# Margin comments on the Courant bound: a circular corral

**The statement.** Let $H=-(\hbar^2/2m^*)\nabla^2+V$ act on a bounded, connected region, with $V$ real, smooth and bounded and with $\psi=0$ on the boundary. Number the eigenvalues $E_1\le E_2\le\dots$, counting multiplicity and imposing no symmetry. A nodal domain of a real eigenfunction is a connected component of the set where $\psi\neq0$. An eigenfunction with eigenvalue $E_n$ has $\nu\le n$ nodal domains.

**At "nodal domain".** Let $H\psi=E\psi$, and let $u_i$ equal $\psi$ on domain $i$ and zero elsewhere. This piece has a kink but no jump, so its kinetic energy is finite. Multiplying the eigenvalue equation by $u_i$ and integrating by parts gives

$$Q[u_i]\equiv\int\left(\frac{\hbar^2}{2m^*}|\nabla u_i|^2+Vu_i^2\right)=E\int u_i^2 .$$

Since $H$ is local, pieces on different domains have no cross terms. Every combination $f=\sum_i c_iu_i$ therefore satisfies $Q[f]=E\int f^2$.

**At "counting multiplicity".** Take $n$ to be the first index with $E_n=E$, and suppose $\nu>n$. Combine $n$ of the pieces. Orthogonality to the first $n-1$ eigenfunctions imposes $n-1$ linear conditions on $n$ coefficients, so a nonzero solution $f$ exists. Its Rayleigh quotient is $E_n$, the minimum under these conditions, which makes $f$ an eigenfunction. But $f$ vanishes on an unused domain, and the unique continuation theorem then forces $f=0$ throughout the connected region. The contradiction proves $\nu\le n$. Every real eigenfunction of a degenerate level thus obeys the bound with the level's *first* index.

**At the inequality sign.** For one particle on an interval with vanishing end values, Sturm's oscillation theorem gives $\nu=n$. A disc shows that this equality does not extend to two dimensions.

Model a circular corral on Cu(111) as a hard-walled disc of radius $R$, holding electrons of effective mass $m^*$ in a constant potential $V_0$, the band bottom. With $j_{\ell,s}$ the $s$-th positive zero of the Bessel function $J_\ell$,

$$\psi=J_\ell(j_{\ell,s}r/R)\cos\ell\varphi,\qquad E=V_0+\varepsilon j_{\ell,s}^2,\qquad \varepsilon=\frac{\hbar^2}{2m^*R^2}.$$

For $\ell\ge1$ there is a degenerate partner with $\sin\ell\varphi$. The $s-1$ nodal rings and $\ell$ nodal diameters give $\nu=s$ for $\ell=0$ and $\nu=2\ell s$ otherwise.

| $(\ell,s)$ | $j_{\ell,s}$ | first index $n$ | $\nu$ |
|---|---|---|---|
| (0,1) | 2.405 | 1 | 1 |
| (1,1) | 3.832 | 2 | 2 |
| (2,1) | 5.136 | 4 | 4 |
| (0,2) | 5.520 | 6 | 2 |
| (3,1) | 6.380 | 7 | 6 |
| (1,2) | 7.016 | 9 | 4 |
| (4,1) | 7.588 | 11 | 8 |
| (2,2) | 8.417 | 13 | 8 |

No level is skipped: the zeros increase with both indices, and $j_{0,3}$, $j_{3,2}$ and $j_{5,1}$ all exceed $j_{2,2}$.

**At "imposing no symmetry".** The state (2,1) is the lowest with angular factor $\cos2\varphi$, yet it has four domains. Its index within that sector would give a false bound.

The same care applies to antisymmetry. For noninteracting electrons of equal spin, the region is a product of discs, and $n$ counts all product states. The two-electron ground state occupies (0,1) and a real (1,1) orbital. One product state lies lower, so $\nu\le2$. The sign change under exchange requires $\nu\ge2$, hence $\nu=2$.

Three electrons fill (0,1) and both (1,1) orbitals, with kinetic energy 35.1 $\varepsilon$. Below lie one product with all three in (0,1) and six with one electron raised to (1,1). Any product containing a higher orbital has at least 37.9 $\varepsilon$. Thus $n=8$, and the argument gives $2\le\nu\le8$.

**The inverse problem.** The following readings are made for the exercise. Each tunnelling peak is taken to be one level, and its map to be proportional to the sum of that level's squared orthonormal eigenfunctions. Energies are measured from the Fermi level.

| Peak | Energy (meV) | Centre of map | Interior dark rings |
|---|---|---|---|
| A | −429 | bright | none |
| B | −380 | bright | one, radius $a$ = 3.10 nm |
| D | −300 | dark | one, radius $b$ = 4.30 nm |

The errors are independent, with standard deviations $\sigma$ = 1 meV for energies and $\sigma_r$ = 0.05 nm for radii. The task is to find the model's $V_0$, $R$ and $m^*$, and to decide how many states below D the list omits.

**At "the second peak".** Since $J_\ell(0)=0$ for $\ell\ge1$, a bright centre means $\ell=0$. So A is (0,1) and B is (0,2). The two domains of B imply $n\ge2$; its index is in fact 6.

Write $p=j_{0,1}^2$, $q=j_{0,2}^2$ and $G=E_B-E_A$. The two energy equations give

$$\varepsilon=\frac{G}{q-p},\qquad V_0=\frac{qE_A-pE_B}{q-p}.$$

Energies fix the product $m^*R^2$ and leave its factors open. The ring separates them, because it lies at the first zero of $J_0$, where $j_{0,2}\,a/R=j_{0,1}$:

$$R=a\sqrt{q/p},\qquad m^*=\frac{\hbar^2p\,(q-p)}{2q\,a^2G}.$$

**At the error bars.** To first order,

$$\delta V_0=\frac{q\,\delta E_A-p\,\delta E_B}{q-p},\qquad \frac{\delta R}{R}=\frac{\delta a}{a},\qquad \frac{\delta m^*}{m^*}=\frac{\delta E_A-\delta E_B}{G}-\frac{2\,\delta a}{a}.$$

Independent contributions add in quadrature:

$$\sigma_{V_0}=\frac{\sqrt{p^2+q^2}}{q-p}\,\sigma,\qquad \sigma_R=\frac{R}{a}\,\sigma_r,\qquad \frac{\sigma_m}{m^*}=\sqrt{\frac{2\sigma^2}{G^2}+\frac{4\sigma_r^2}{a^2}}.$$

The model's parameters are therefore

- $V_0$ = -440.5 ± 1.3 meV,
- $R$ = 7.12 ± 0.11 nm,
- $m^*/m_e$ = 0.379 ± 0.016, with $m_e$ the free-electron mass.

Mass and radius share the error in $a$. Their correlation coefficient is $-2(\sigma_r/a)/(\sigma_m/m^*)$ = −0.75.

**At the factor 2, in fixed-node terms.** Each piece $u_i$ has one sign, so it is the ground state of its domain with hard walls on the nodes. Every domain of an eigenfunction therefore has fixed-node energy $E$. For the inner disc of B this reads

$$E_B-V_0=\frac{\hbar^2p}{2m^*a^2}.$$

Moving the node by $\delta a$ changes that disc's kinetic energy by the fraction $-2\,\delta a/a$. With the energies held at their readings, the inferred mass must change by the same fraction to compensate.

**At the nodes the map hides.** The dark centre and single ring of D mean $\ell\ge1$ and $s=2$, so $\nu=4\ell$. Its nodal diameters are invisible because $\cos^2\ell\varphi+\sin^2\ell\varphi=1$. The energy supplies $\ell$ through the estimate $x$ of $j_{\ell,2}$:

$$x^2=p+(q-p)\,t,\qquad t=\frac{E_D-E_A}{G}.$$

Differentiation gives $G\,\delta t=\delta E_D-t\,\delta E_B+(t-1)\,\delta E_A$, so

$$\sigma_x=\frac{(q-p)\,\sigma}{2xG}\sqrt{1+t^2+(t-1)^2}.$$

The result is $x$ = 8.41 ± 0.10, within one standard deviation of $j_{2,2}$. The neighbours $j_{1,2}$ and $j_{3,2}$ lie 14 and 14 standard deviations away. Hence $\ell=2$ and $\nu=8$.

The unused radius checks this assignment. The predicted ring lies at $Rj_{2,1}/j_{2,2}$ = 4.34 ± 0.07 nm, with the relative error of $a$, and the reading $b$ falls inside this interval.

**At what the bound detects.** Eight domains require a first index $n\ge8$, so at least seven states lie strictly below D. Peaks A and B account for one state each. Given the domain count, Courant's bound shows that at least five states are missing from the list, without using the order of the levels. The disc spectrum places D at $n=13$, so in the model ten are missing: the pairs (1,1), (2,1), (3,1), (1,2) and (4,1).

Compared with Courant's bound $\nu=n$, the domain counts of the disc's eight lowest levels, plotted against their first index, reach the line only at $n=1$, 2 and 4 and lie below it from B onward. With eight domains, D could stand as far left as $n=8$, but the disc puts it at $n=13$. This horizontal distance from the line is the five missing states that the bound alone does not detect.

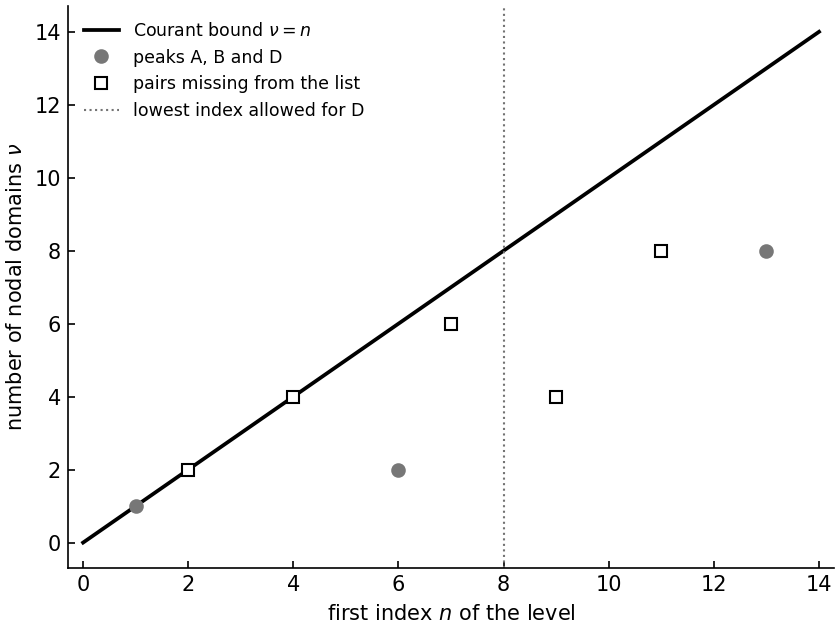

